# The Drautz–Pettifor Chebyshev expansion of the bond energy

The tight-binding bond energy of an orbital can be written as a series whose coefficients come from closed hopping paths through that orbital and whose remaining factors are elementary functions of the Fermi level. We derive the series, prove that it converges, and find its truncation error for a linear chain. At each **Predict**, work out the next step before reading on.

## 1. Premises and definitions

1. The orbitals $|i\rangle$ are orthonormal, and the one-electron Hamiltonian $H$ is real, symmetric and independent of spin. The on-site energy is $E_i=H_{ii}$. All quantities refer to one spin orbital, so the two spins together give twice as much.
2. The temperature is zero, and the states below the Fermi level $E_F$ are filled.
3. Two constants $a$ and $b>0$ are chosen so that the spectrum of $H$ lies in the interval $[a-2b,\,a+2b]$. The Fermi level lies inside this interval.
4. The local density of states $n_i(E)=\langle i|\delta(E-H)|i\rangle$, whose integral is 1, has no delta-function weight at $E_F$ or at either end of the interval.

The occupation of the orbital, its bond energy and its share of the grand potential are defined by

$$N=\int^{E_F} n_i\,dE,\qquad E_{\rm bond}=\int^{E_F}(E-E_i)\,n_i\,dE,\qquad \Omega=\int^{E_F}(E-E_F)\,n_i\,dE .$$

The two energies differ in their reference level, so that

$$E_{\rm bond}=\Omega+(E_F-E_i)\,N. \tag{1}$$

> **Predict.** Write $E_{\rm bond}$ with the density matrix $\rho=\Theta(E_F-H)$, where $\Theta$ is the unit step. Which elements of $H$ remain?

The definition of $n_i$ gives $N=\rho_{ii}$ and $\int^{E_F}E\,n_i\,dE=(H\rho)_{ii}=\sum_j H_{ij}\rho_{ji}$. Subtracting $E_iN$ removes the term $j=i$:

$$E_{\rm bond}=\sum_{j\ne i}H_{ij}\,\rho_{ji}.$$

The bond energy is thus a sum of hopping integrals $H_{ij}$, each weighted by the bond order per spin, $\rho_{ji}$.

## 2. Scaling the energy

By premise 3 the substitution

$$\varepsilon=\frac{E-a}{2b}=\cos\phi,\qquad 0\le\phi\le\pi,$$

maps the spectrum into $[-1,1]$. The bottom of the interval is $\phi=\pi$ and the top is $\phi=0$. With $\varepsilon_F=(E_F-a)/2b=\cos\phi_F$, the filled states have $\phi_F<\phi\le\pi$.

We write $\hat h=(H-a)/2b$ for the scaled Hamiltonian and $n(\varepsilon)=2b\,n_i(E)$ for the scaled density, so that $n\,d\varepsilon=n_i\,dE$. Averages over it are denoted by $\langle f\rangle=\int f\,n\,d\varepsilon=\langle i|f(\hat h)|i\rangle$.

The Chebyshev polynomials of the second kind are

$$U_m(\varepsilon)=\frac{\sin(m+1)\phi}{\sin\phi},$$

with $U_{-1}=0$ and $U_0=1$. The addition formulas for the sine give

$$2\varepsilon\,U_m=U_{m+1}+U_{m-1}\quad(m\ge0),\qquad U_m-U_{m-2}=2\cos m\phi\quad(m\ge1). \tag{2}$$

By the first relation, $U_m$ is a polynomial of degree $m$ in $\varepsilon$.

> **Predict.** Which weight function of $\varepsilon$ makes these polynomials orthogonal?

The product $U_mU_l$ has $\sin^2\phi$ in its denominator. One factor $\sin\phi$ comes from $d\varepsilon=-\sin\phi\,d\phi$, and the weight $\sqrt{1-\varepsilon^2}=\sin\phi$ supplies the other:

$$\frac2\pi\int_{-1}^{1}\sqrt{1-\varepsilon^2}\,U_mU_l\,d\varepsilon=\frac2\pi\int_0^\pi\sin(m+1)\phi\,\sin(l+1)\phi\,d\phi=\delta_{ml}. \tag{3}$$

## 3. The coefficients count closed paths

Define the density truncated at order $M$ as

$$n^{(M)}(\varepsilon)=\frac2\pi\sqrt{1-\varepsilon^2}\,\sum_{m=0}^{M}\sigma_m U_m(\varepsilon), \tag{4}$$

and require it to give the same average as $n$ for every polynomial of degree up to $M$.

> **Predict.** What are the $\sigma_m$, and can they be found without diagonalising $H$?

The polynomials $U_0,\dots,U_M$ span that space. Multiplying (4) by one of them and integrating with (3) gives

$$\sigma_m=\langle U_m\rangle=\langle i|U_m(\hat h)|i\rangle, \tag{5}$$

which is independent of $M$. Each $\sigma_m$ is therefore a linear combination of the moments

$$\mu_p=\langle i|\hat h^p|i\rangle=\sum_{j_1,\dots,j_{p-1}}\hat h_{ij_1}\hat h_{j_1j_2}\cdots\hat h_{j_{p-1}i}$$

with $p\le m$. Each term of this sum is a path of $p$ steps that starts and ends on orbital $i$, a diagonal element counting as a step on the spot. Generating the polynomials with (2) gives

$$\sigma_0=1,\quad \sigma_1=2\mu_1=\frac{E_i-a}{b},\quad \sigma_2=4\mu_2-1,$$

$$\sigma_3=8\mu_3-4\mu_1,\quad \sigma_4=16\mu_4-12\mu_2+1 .$$

We also set $\sigma_{-1}=0$. The truncated density is thus fixed by the closed paths of at most $M$ steps.

## 4. Filling the band

Integrating (4) up to the Fermi level requires one integral for each term. Define the response functions

$$\chi_m(\phi_F)=\frac2\pi\int_{-1}^{\varepsilon_F}\sqrt{1-\varepsilon^2}\,U_{m-1}\,d\varepsilon=\frac2\pi\int_{\phi_F}^{\pi}\sin m\phi\,\sin\phi\,d\phi. \tag{6}$$

> **Predict.** Evaluate the last integral. Which values of $m$ need separate treatment?

For $m=0$ the integrand vanishes. For the others use $2\sin m\phi\,\sin\phi=\cos(m-1)\phi-\cos(m+1)\phi$. At $m=1$ the first cosine is the constant 1, whose integral is $\pi-\phi_F$. Every other cosine integrates to a sine that vanishes at the upper limit $\pi$. Hence

$$\chi_0=0,\qquad \chi_1=1-\frac{\phi_F}{\pi}+\frac{\sin2\phi_F}{2\pi},$$

$$\chi_m=\frac1\pi\left[\frac{\sin(m+1)\phi_F}{m+1}-\frac{\sin(m-1)\phi_F}{m-1}\right]\quad(m\ge2). \tag{7}$$

By (6), the term with $U_m$ contributes $\chi_{m+1}$ to the occupation:

$$\boxed{N^{(M)}=\sum_{m=0}^{M}\sigma_m\,\chi_{m+1}} \tag{8}$$

> **Predict.** The energy integrals contain an extra factor of $E$. Do they need new functions?

They do not. For a reference energy $E_r=a+2b\,\varepsilon_r$, the first relation of (2) gives

$$(E-E_r)\,U_m=2b\,(\varepsilon-\varepsilon_r)\,U_m=b\,\bigl[U_{m+1}-2\varepsilon_rU_m+U_{m-1}\bigr].$$

By (6) the three polynomials integrate to $\chi_{m+2}$, $\chi_{m+1}$ and $\chi_m$. The case $m=0$ is included because $U_{-1}$ and $\chi_0$ both vanish. Choosing $E_r=E_F$ gives

$$\boxed{\Omega^{(M)}=b\sum_{m=0}^{M}\sigma_m\bigl[\chi_{m+2}-2\varepsilon_F\,\chi_{m+1}+\chi_m\bigr]} \tag{9}$$

and choosing $E_r=E_i$ gives the Drautz–Pettifor expansion of the bond energy,

$$\boxed{E_{\rm bond}^{(M)}=b\sum_{m=0}^{M}\sigma_m\Bigl[\chi_{m+2}-\frac{E_i-a}{b}\,\chi_{m+1}+\chi_m\Bigr]} \tag{10}$$

These three sums satisfy (1) at every order.

> **Predict.** What do (8) and (10) give for a full band?

As $\phi_F\to0$, $\chi_1\to1$ and all other $\chi_m\to0$. Then $N^{(M)}=\sigma_0=1$, and for $M\ge1$ the bond energy is $-(E_i-a)+b\,\sigma_1=0$. This agrees with Section 1, since a full band has $\rho_{ji}=\delta_{ji}$.

## 5. Why the sums converge

Abbreviate $s_k=\sin(k\phi_F)/k$, so that $\chi_m=(s_{m+1}-s_{m-1})/\pi$ for $m\ge2$. Collect the terms of (8) that share the same $s_k$. The second relation of (2) gives $\sigma_k-\sigma_{k-2}=2\langle\cos k\phi\rangle$, and so

$$N^{(M)}=\Bigl\langle 1-\frac{\phi_F}{\pi}-\frac2\pi\sum_{k=1}^{M}s_k\cos k\phi\Bigr\rangle+\frac{\sigma_{M-1}s_{M+1}+\sigma_Ms_{M+2}}{\pi}. \tag{11}$$

> **Predict.** Which function of $\phi$ has the Fourier series that appears inside the average?

It is the step $\Theta(\phi-\phi_F)$ on $[0,\pi]$, whose mean is $1-\phi_F/\pi$ and whose cosine coefficients are $(2/\pi)\int_{\phi_F}^{\pi}\cos k\phi\,d\phi=-2s_k/\pi$. The step has bounded variation. By the Dirichlet–Jordan theorem its partial sums are uniformly bounded and converge to it at every $\phi\ne\phi_F$. Premise 4 puts no weight at $\phi_F$, so by dominated convergence the average tends to $N$.

For the last term of (11), note that $|U_m|/(m+1)$ is at most 1 and tends to zero for $|\varepsilon|<1$. Premise 4 puts no weight at $\varepsilon=\pm1$, so dominated convergence gives $\sigma_m/(m+1)\to0$. Since $|s_k|\le1/k$, the last term vanishes in the limit, and $N^{(M)}\to N$.

The same argument applies to the signed density $2\varepsilon\,n(\varepsilon)$, whose coefficients are $\sigma_{m+1}+\sigma_{m-1}$ by (2). Its sum of the form (8) is

$$\sum_{m=0}^{M}(\sigma_{m+1}+\sigma_{m-1})\chi_{m+1}=\sum_{m=0}^{M}\sigma_m(\chi_{m+2}+\chi_m)+\sigma_{M+1}\chi_{M+1}-\sigma_M\chi_{M+2}.$$

The left side tends to $\int_{-1}^{\varepsilon_F}2\varepsilon\,n\,d\varepsilon$. The last two terms tend to zero because $|\chi_m|\le2/[\pi(m-1)]$ for $m\ge2$. Under premises 1 to 4, therefore, (9) converges to $\Omega$ and (10) to $E_{\rm bond}$.

## 6. The linear s chain

Take an infinite chain with one s orbital per site, on-site energy $E_i=0$ and nearest-neighbour hopping integral $-t$, where $t>0$. Its Bloch states have energies $-2t\cos q$, with the phase per site $q$ uniformly distributed over $(-\pi,\pi]$. Choose $a=0$ and $b=t$, so that the interval coincides with the band.

Then $\phi=\pi-|q|$ is uniformly distributed over $[0,\pi]$, and direct integration gives

$$n=\frac{1}{\pi\sin\phi},\qquad N=1-\frac{\phi_F}{\pi},\qquad E_{\rm bond}=\frac{2t}{\pi}\int_{\phi_F}^{\pi}\cos\phi\,d\phi=-\frac{2t}{\pi}\sin\phi_F. \tag{12}$$

This density has no delta functions, so premise 4 holds.

> **Predict.** Do the coefficients $\sigma_m$ of the chain decay as $m$ grows?

They do not. A uniform distribution has $\langle\cos k\phi\rangle=0$ for $k\ge1$, so $\sigma_k=\sigma_{k-2}$. Starting from $\sigma_0=1$ and $\sigma_{-1}=0$, we find $\sigma_m=1$ for even $m$ and $\sigma_m=0$ for odd $m$.

Path counting confirms the first values. There are 2 closed paths of two steps and 6 of four steps, and each step carries a factor $-1/2$. Thus $\mu_2=1/2$ and $\mu_4=3/8$, which give $\sigma_2=\sigma_4=1$.

From here on let $M$ be even. Multiplying (4) by $\pi\sin\phi$ turns each term into $\cos m\phi-\cos(m+2)\phi$, and the sum telescopes:

$$n^{(M)}=\frac{1-\cos(M+2)\phi}{\pi\sin\phi}. \tag{13}$$

The truncated density is non-negative, but it fails to converge pointwise. At the band centre it alternates between $2/\pi$ and 0, whereas $n=1/\pi$ there.

> **Predict.** The integrated quantities converge by Section 5. With which power of $M$ do their errors fall?

Equation (11) gives the occupation at once. In (10), the sums of $\chi_{m+2}$ and of $\chi_m$ over even $m$ telescope to $(s_{M+3}-s_1)/\pi$ and $(s_{M+1}-s_1)/\pi$. Therefore

$$N^{(M)}=1-\frac{\phi_F}{\pi}+\frac{\sin(M+2)\phi_F}{(M+2)\pi}, \tag{14}$$

$$E_{\rm bond}^{(M)}=\frac t\pi\left[-2\sin\phi_F+\frac{\sin(M+1)\phi_F}{M+1}+\frac{\sin(M+3)\phi_F}{M+3}\right]. \tag{15}$$

Let $\Delta$ denote a truncated value minus the value from (12) at the same Fermi level. Both $\Delta N$ and $\Delta E_{\rm bond}$ are bounded by a multiple of $1/M$. By (1), $\Delta\Omega=\Delta E_{\rm bond}-E_F\,\Delta N$, where $E_F=2t\cos\phi_F$. Using $2\cos\phi_F\sin(M+2)\phi_F=\sin(M+1)\phi_F+\sin(M+3)\phi_F$, we find that the terms of order $1/M$ cancel:

$$\Delta\Omega=\frac{t}{\pi(M+2)}\left[\frac{\sin(M+1)\phi_F}{M+1}-\frac{\sin(M+3)\phi_F}{M+3}\right].$$

Bounding each sine by 1 gives, at every Fermi level in the band,

$$|\Delta\Omega|\le\delta_M=\frac{2t}{\pi(M+1)(M+3)}. \tag{16}$$

> **Predict.** Suppose the occupation is held at a value $N_0$ between 0 and 1, and the Fermi level is readjusted at each order. Does the bond energy obey a $1/M$ bound or a $1/M^2$ bound?

Consider $G(E_F)=\Omega+E_FN_0$. The definition of $\Omega$ gives $d\Omega/dE_F=-N$, so $dG/dE_F=N_0-N$. Because the density is non-negative, $G$ has its maximum where $N=N_0$. By (1) with $E_i=0$, this maximum is the bond energy at that occupation.

The same holds for the truncated quantities, since (13) is non-negative too. Two functions that differ by at most $\delta_M$ everywhere have maxima that differ by at most $\delta_M$. Hence

$$\bigl|E_{\rm bond}^{(M)}(N_0)-E_{\rm bond}(N_0)\bigr|\le\delta_M. \tag{17}$$

The bound is reached at half filling. There $\phi_F=\pi/2$ gives $N^{(M)}=1/2$ at every even order, and (15) gives the error $(-1)^{M/2}\delta_M$.

## 7. Numerical illustration

Take a model chain with an assumed hopping parameter $t$ of 2 eV, filled to $N_0$ = 0.25 electrons per spin orbital. Equation (12) gives $\phi_F=3\pi/4$, a Fermi level of −2.83 eV and a bond energy of -0.9003 eV per spin orbital.

The second and third columns of the table come from (14) and (15) at this Fermi level. For the fourth and fifth, (14) is solved for the angle at which $N^{(M)}=N_0$, and that angle is inserted in (15). Errors are truncated values minus the bond energy just given.

| $M$ | $N^{(M)}$ at fixed $E_F$ | Error at fixed $E_F$ (meV) | $E_{\rm bond}^{(M)}$ at fixed $N_0$ (eV) | Error at fixed $N_0$ (meV) | $\delta_M$ (meV) |
|---|---|---|---|---|---|
| 0 | 0.0908 | 600.21 | -0.6498 | 250.55 | 424.41 |
| 2 | 0.2500 | 60.02 | -0.8403 | 60.02 | 84.88 |
| 4 | 0.3031 | -154.34 | -0.8950 | 5.29 | 36.38 |
| 8 | 0.2182 | 90.94 | -0.8957 | 4.61 | 12.86 |
| 16 | 0.2323 | 50.17 | -0.8990 | 1.28 | 3.94 |
| 32 | 0.2406 | 26.50 | -0.9000 | 0.34 | 1.10 |

At $M=2$ the two errors coincide, because $\sin4\phi_F=0$ and the occupation needs no correction. In every row the error at fixed occupation lies within $\delta_M$, as (17) requires.

How do the two errors compare at other fillings? The figure shows both against $N_0$ for $M=8$ and $t$ = 2 eV. With the Fermi level held at its exact value, the error oscillates with an amplitude that grows towards the band edges, whereas at fixed occupation it stays within $\delta_8$ = 12.86 meV of zero and reaches this bound at half filling.

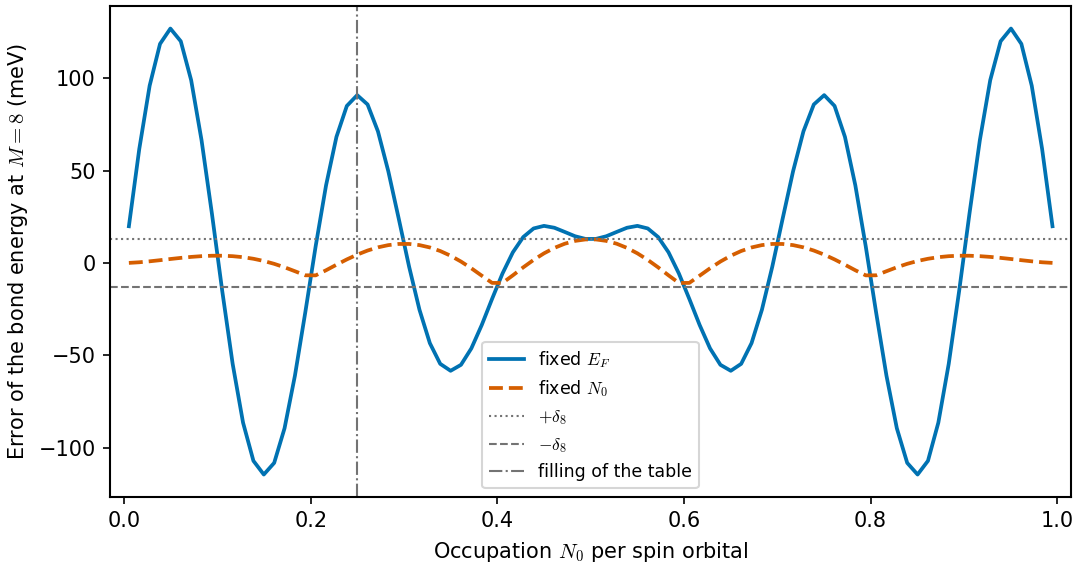

At $M=32$ the error at fixed Fermi level is 26.50 meV, of which the miscounted charge contributes $E_F\,\Delta N$ = 26.48 meV. Readjusting the Fermi level to restore the occupation reduces the error by a factor of 79, to 0.34 meV.